\section{Negative permittivity from mobile stripe domains}

A PbTiO$_3$ layer of thickness $t_F$ lies between two SrTiO$_3$ layers, each of thickness $t_D$. Flat electrodes close the stack. The polarisation of the PbTiO$_3$ layer forms straight stripes that point alternately up and down. An applied charge moves the walls between the stripes, and the layer then answers with a field opposite to its mean displacement. Its effective relative permittivity near zero net polarisation is
\begin{equation}
\varepsilon_{\mathrm{eff}}=\varepsilon_z-\frac{\pi\left(\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}\right)}{4\ln 2}\,\frac{t_F}{w}.
\label{eq:result}
\end{equation}
Two derivations follow. The first minimises an energy written as a Fourier series. The second balances the force on one wall, with potentials computed in real space.

\subsection{Model and conventions}

SI units are used, and every $\varepsilon$ except the vacuum permittivity $\varepsilon_0$ is a relative permittivity. The $z$ axis is normal to the layers and points up, and $x$ runs across the stripes. Nothing depends on $y$.

The spontaneous polarisation is $+P_s$ or $-P_s$ along $z$. On top of it, each domain responds linearly, with permittivity $\varepsilon_z$ along $z$ and $\varepsilon_x$ along $x$. The SrTiO$_3$ is linear and isotropic, with permittivity $\varepsilon_D$. No free charge sits at the interfaces.

The stripe period is fixed at $2w$. Up domains have width $w(1+m)$ and down domains $w(1-m)$, so the mean spontaneous polarisation is
\begin{equation}
P=mP_s .
\end{equation}
The walls are thin, vertical and free to move. Their number and area do not depend on $m$, so their own energy is a constant.

Let $D$ be the displacement averaged over $x$. It equals the free charge per area on the lower electrode. Let $E$ be the field in the PbTiO$_3$ averaged over $x$ and over the layer thickness. Averaging the constitutive law gives
\begin{equation}
D=\varepsilon_0\varepsilon_zE+P,\qquad \varepsilon_{\mathrm{eff}}=\frac{D}{\varepsilon_0E}.
\label{eq:def}
\end{equation}
The task is to find how $P$ depends on $E$ when the walls are in equilibrium. The abbreviation
\begin{equation}
\bar\varepsilon=\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}
\end{equation}
is used throughout. Both derivations take $w$ much smaller than $t_F$ and $t_D$, so that the stray fields of the two interfaces do not overlap or reach the electrodes.

\subsection{Derivation A: energy of the stray-field harmonics}

\textbf{Step 1: the interface charge.} The spontaneous polarisation ends at the top interface and leaves a bound charge $\sigma(x)=\pm P_s$ there. The bottom interface carries $-\sigma(x)$. With $x=0$ at the centre of an up domain,
\begin{equation}
\sigma(x)=mP_s+\sum_{n=1}^{\infty}\sigma_n\cos k_nx,\qquad k_n=\frac{n\pi}{w},\qquad
\sigma_n=\frac{4P_s}{n\pi}\sin\frac{n\pi(1+m)}{2}.
\end{equation}

\textbf{Step 2: the potential of one harmonic.} Put the top interface at $z=0$. In the SrTiO$_3$ above it, Laplace's equation gives a potential proportional to $e^{-k_nz}$. In the PbTiO$_3$ below it, the equation is
\begin{equation}
\varepsilon_x\,\partial_x^2\varphi+\varepsilon_z\,\partial_z^2\varphi=0 ,
\end{equation}
and the decaying solution is proportional to $e^{q_nz}$ with $q_n=k_n\sqrt{\varepsilon_x/\varepsilon_z}$. The potential is continuous, and the normal component of $\varepsilon_0\varepsilon\mathbf E$ jumps by the bound charge. With amplitude $\varphi_n$ at the interface,
\begin{equation}
\sigma_n=\varepsilon_0(\varepsilon_Dk_n+\varepsilon_zq_n)\varphi_n=\varepsilon_0k_n\bar\varepsilon\,\varphi_n .
\end{equation}

\textbf{Step 3: the stray energy.} The energy per area of one interface is half the mean of $\sigma\varphi$ over $x$, taken over the harmonics. The mean of $\cos^2k_nx$ is $1/2$. Two interfaces give
\begin{equation}
U(m)=2\sum_{n=1}^{\infty}\frac{\sigma_n^2}{4\varepsilon_0k_n\bar\varepsilon}
=\frac{8P_s^2w}{\pi^3\varepsilon_0\bar\varepsilon}\,S(m),\qquad
S(m)=\sum_{n=1}^{\infty}\frac{1-\cos[n\pi(1+m)]}{2n^3}.
\end{equation}

\textbf{Step 4: its curvature.} Two derivatives of $S$ leave a series that converges uniformly near $m=0$:
\begin{equation}
S''(m)=\frac{\pi^2}{2}\sum_{n=1}^{\infty}\frac{\cos[n\pi(1+m)]}{n}
=-\frac{\pi^2}{2}\ln\left(2\cos\frac{\pi m}{2}\right).
\label{eq:curv}
\end{equation}
At $m=0$ this is $-(\pi^2/2)\ln 2$. Since $S$ is even in $m$, the expansion to second order is
\begin{equation}
U=U_0-\frac{2\ln 2}{\pi}\,\frac{w}{\varepsilon_0\bar\varepsilon}\,P^2 .
\label{eq:U}
\end{equation}
Unequal stripes have less stray energy than equal ones. This negative curvature is the source of the negative permittivity.

\textbf{Step 5: add the mean field and minimise.} The mean field and the harmonics are orthogonal over a period, so their energies add. At fixed electrode charge the energy per area is
\begin{equation}
W(D,P)=\frac{t_F(D-P)^2}{2\varepsilon_0\varepsilon_z}+\frac{2t_D D^2}{2\varepsilon_0\varepsilon_D}+U(P).
\label{eq:W}
\end{equation}
Free walls settle where $\partial W/\partial P=0$. The first term contributes $-t_F(D-P)/(\varepsilon_0\varepsilon_z)=-t_FE$, so
\begin{equation}
t_FE=\frac{dU}{dP}=-\frac{4\ln 2}{\pi}\,\frac{w}{\varepsilon_0\bar\varepsilon}\,P .
\label{eq:EP}
\end{equation}
Solving for $P$ and inserting it in (\ref{eq:def}) gives
\begin{equation}
\frac{D}{\varepsilon_0E}=\varepsilon_z+\frac{P}{\varepsilon_0E}
=\varepsilon_z-\frac{\pi\bar\varepsilon\,t_F}{4\ln 2\;w},
\end{equation}
which is (\ref{eq:result}).

\textbf{Step 6: stability.} Define the lengths
\begin{equation}
a=\frac{t_F}{\varepsilon_z},\qquad b=\frac{4\ln 2\;w}{\pi\bar\varepsilon},\qquad
\frac{t_F}{\varepsilon_{\mathrm{eff}}}=\frac{1}{1/a-1/b}.
\end{equation}
At fixed charge the stationary point is a minimum if $\partial^2W/\partial P^2=(a-b)/\varepsilon_0$ is positive. The condition $a>b$ is the same as $\varepsilon_{\mathrm{eff}}<0$. Within this model, equal stripes that are stable at fixed charge and fixed period therefore have a negative permittivity.

At fixed voltage $V$ the function to minimise is $W-VD$, and $D$ varies too. Its matrix of second derivatives is positive definite if $a>b$ and if
\begin{equation}
\frac{2t_D}{\varepsilon_D}+a-\frac{a^2}{a-b}=\frac{2t_D}{\varepsilon_D}+\frac{t_F}{\varepsilon_{\mathrm{eff}}}>0 .
\label{eq:stab}
\end{equation}
The left side is $\varepsilon_0$ divided by the stack capacitance per area. The layer has a negative permittivity while the whole stack has a positive capacitance.

\subsection{Derivation B: force balance on one wall}

\textbf{Step 1: the equilibrium condition.} Move one wall sideways by $\delta x$ so that an up domain grows. In the swept strip the spontaneous polarisation changes by $2P_s$. At fixed electrode charge, the work done by the field on this change is $2P_s\,\delta x\int E_z\,dz$ per unit length of wall. A free straight wall rests where this work vanishes:
\begin{equation}
\int_{\mathrm{layer}}E_z(x_{\mathrm{wall}},z)\,dz=0 .
\label{eq:force}
\end{equation}
The two ends of the wall are then at the same potential.

\textbf{Step 2: a line charge on the interface.} Let a line charge $\lambda$ lie along $y$ at $x=z=0$. Try the potentials
\begin{equation}
\varphi=-\frac{A}{2}\ln(x^2+z^2)\ \ (z>0),\qquad
\varphi=-\frac{A}{2}\ln\left(x^2+\frac{\varepsilon_x}{\varepsilon_z}z^2\right)\ \ (z<0).
\end{equation}
Each satisfies the field equation of its side. They agree at $z=0$, and their normal fields vanish there for $x\ne0$. The flux of $\varepsilon_0\varepsilon\mathbf E$ is $\pi\varepsilon_0\varepsilon_DA$ upward and $\pi\varepsilon_0\sqrt{\varepsilon_x\varepsilon_z}\,A$ downward. By Gauss's law the sum is $\lambda$, so
\begin{equation}
A=\frac{\lambda}{\pi\varepsilon_0\bar\varepsilon}.
\end{equation}

\textbf{Step 3: the periodic kernel.} Subtract the mean charge $mP_s$ from $\sigma$ and sum over periods centred on up domains. Each such period is neutral and has no dipole moment along $x$, so the sum converges. Constants added to the kernel drop out because of the neutrality. Euler's product for the sine turns the sum of logarithms into
\begin{equation}
\sum_{j=-\infty}^{\infty}\ln|x-2wj|\;\longrightarrow\;G(x)=\ln\left|2\sin\frac{\pi x}{2w}\right| ,
\end{equation}
where the arrow means equality up to such a constant. The factor 2 makes the mean of $G$ over a period zero, since $\int_0^{\pi}\ln(2\sin\theta)\,d\theta=0$. The stray potential on the top interface, with zero mean over $x$, is
\begin{equation}
\varphi(x)=-\frac{1}{\pi\varepsilon_0\bar\varepsilon}\int_{-w}^{w}\left[\sigma(x')-mP_s\right]G(x-x')\,dx' .
\end{equation}

\textbf{Step 4: the potential at the wall.} Because $G$ has zero mean, any constant may be added to the charge in the integral. Choose it so that the charge is $2P_s$ in the up domain and zero in the down domain. The wall sits at the edge of the up domain. Measuring $u$ from the wall into that domain,
\begin{equation}
\varphi_{\mathrm{wall}}=-\frac{2P_s}{\pi\varepsilon_0\bar\varepsilon}\int_0^{w(1+m)}\ln\left(2\sin\frac{\pi u}{2w}\right)du .
\label{eq:wall}
\end{equation}
For $m=0$ the integral covers half a period and vanishes by the symmetry of $G$. Its derivative with respect to the upper limit is there $\ln(2\sin(\pi/2))=\ln2$. To first order in $m$,
\begin{equation}
\varphi_{\mathrm{wall}}=-\frac{2\ln 2}{\pi}\,\frac{w}{\varepsilon_0\bar\varepsilon}\,mP_s .
\end{equation}

\textbf{Step 5: balance.} The bottom interface carries the opposite charge, so its stray potential at the wall is $-\varphi_{\mathrm{wall}}$. The mean field adds $t_FE$ to the integral in (\ref{eq:force}), and the stray field adds $-2\varphi_{\mathrm{wall}}$. Equilibrium requires
\begin{equation}
t_FE-2\varphi_{\mathrm{wall}}=0\quad\Longrightarrow\quad
t_FE=-\frac{4\ln 2}{\pi}\,\frac{w}{\varepsilon_0\bar\varepsilon}\,P .
\end{equation}
Then $P/(\varepsilon_0E)=-\pi\bar\varepsilon\,t_F/(4\ln2\;w)$. Adding the linear response $\varepsilon_z$ from (\ref{eq:def}) gives (\ref{eq:result}) again.

\textbf{Step 6: larger wall shifts.} Equation (\ref{eq:wall}) holds for any $m$ between $-1$ and $1$. Differentiating the balance gives
\begin{equation}
t_F\frac{dE}{dP}=-\frac{4w}{\pi\varepsilon_0\bar\varepsilon}\ln\left(2\cos\frac{\pi m}{2}\right),
\end{equation}
the same slope that (\ref{eq:curv}) yields in derivation A. It is negative for $|m|<2/3$ and changes sign at $|m|=2/3$, where the cosine equals $1/2$.

The plot below shows the equilibrium field against $m$ at fixed $w$, $t_F$, $P_s$ and $\bar\varepsilon$, in units of $wP_s/(\varepsilon_0\bar\varepsilon\,t_F)$, together with its small-$m$ line. The full curve follows the line near $m=0$, then bends away and turns at $|m|=2/3$. Beyond the turning points the field still opposes $P$, but it weakens as $|m|$ grows.

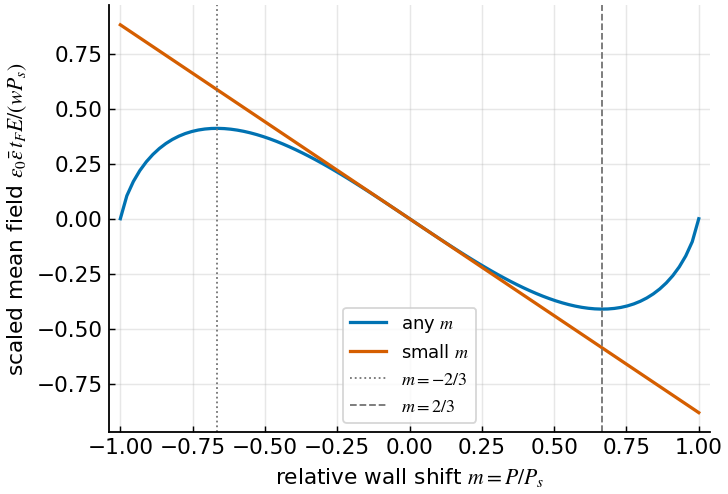

\subsection{What each route assumes}

\textbf{Shared premises.} Both routes assume a fixed period, thin vertical walls without pinning, a fixed magnitude $P_s$, linear response on top of it, and interfaces free of mobile charge. Result (\ref{eq:result}) also needs small $m$.

\textbf{Route A} assumes that the walls minimise the total energy at fixed electrode charge, with all up domains growing alike. It uses the orthogonality of the harmonics and the second derivative of the energy. In return it shows which equilibria are stable against this common motion.

\textbf{Route B} assumes that the net force on a straight wall vanishes. It uses the potential at one position and its first derivative in $m$. It needs no Fourier series and no total energy, but the balance alone does not tell a minimum from a maximum.

\textbf{Thick layers.} Route B treats each interface as the border of two half-spaces. Route A can drop this premise. With electrodes at distance $t_D$, the potential of a harmonic in the SrTiO$_3$ is a hyperbolic sine that vanishes at the electrode. In the PbTiO$_3$ the two opposite interface charges give a hyperbolic sine about the midplane. The jump condition then replaces $\bar\varepsilon$ by
\begin{equation}
g_n=\varepsilon_D\coth\frac{n\pi t_D}{w}+\sqrt{\varepsilon_x\varepsilon_z}\,\coth\left(\frac{n\pi t_F}{2w}\sqrt{\frac{\varepsilon_x}{\varepsilon_z}}\right),
\end{equation}
and in (\ref{eq:EP}) the factor $\ln2/\bar\varepsilon$ becomes
\begin{equation}
\Lambda=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n\,g_n}.
\label{eq:lambda}
\end{equation}
Each hyperbolic cotangent approaches 1 exponentially as its layer thickens, and $\Lambda$ then returns to $\ln2/\bar\varepsilon$.

\subsection{A worked layer}

Take a PbTiO$_3$ layer of 30 unit cells and domains of 10 unit cells at $m=0$. The bulk lattice constants at 300 K are $c=$ 4.152 \AA{} and $a=$ 3.904 \AA{} (compiled values, Wikipedia). The model uses them for the layer, which gives $t_F=$ 12.5 nm and $w=$ 3.90 nm. For SrTiO$_3$ it uses the bulk static value $\varepsilon_D=$ 310 at room temperature (compiled value, Jiawang Hong 2013) and $t_D=$ 10 nm. The domain permittivities are assumed: $\varepsilon_z=$ 50 and $\varepsilon_x=$ 100. The results below are therefore those of the model stack.

The combination $\bar\varepsilon$ is 381, and (\ref{eq:result}) gives $\varepsilon_{\mathrm{eff}}=$ −1330. The sum (\ref{eq:lambda}) lies below $\ln2/\bar\varepsilon$ by a fraction of 6.1 × 10⁻⁷, so the thick-layer premise holds well for this stack.

The capacitance per area of the stack is
\begin{equation}
C=\varepsilon_0\left(\frac{2t_D}{\varepsilon_D}+\frac{t_F}{\varepsilon_{\mathrm{eff}}}\right)^{-1}.
\end{equation}
Three cases compare as follows.

\begin{center}
\begin{tabular}{lc}
Case & $C$ (F/m$^2$)\\
\hline
PbTiO$_3$ with frozen walls, $\varepsilon_{\mathrm{eff}}=\varepsilon_z$ & 0.0282\\
The two SrTiO$_3$ layers alone & 0.137\\
PbTiO$_3$ with mobile walls & 0.161
\end{tabular}
\end{center}

With frozen walls the PbTiO$_3$ lowers the capacitance below that of the SrTiO$_3$ alone. With mobile walls it raises it. The stack capacitance is positive, so condition (\ref{eq:stab}) is met.

The voltage across the two SrTiO$_3$ layers is 1.17 times the applied voltage. The excess is balanced by a voltage of opposite sign across the PbTiO$_3$. By (\ref{eq:EP}), this opposing voltage per unit of $P$ depends on $w$ and $\bar\varepsilon$ but not on $t_F$. At fixed $w$, a thicker PbTiO$_3$ layer makes $\varepsilon_{\mathrm{eff}}$ more negative without increasing that voltage per unit of $P$.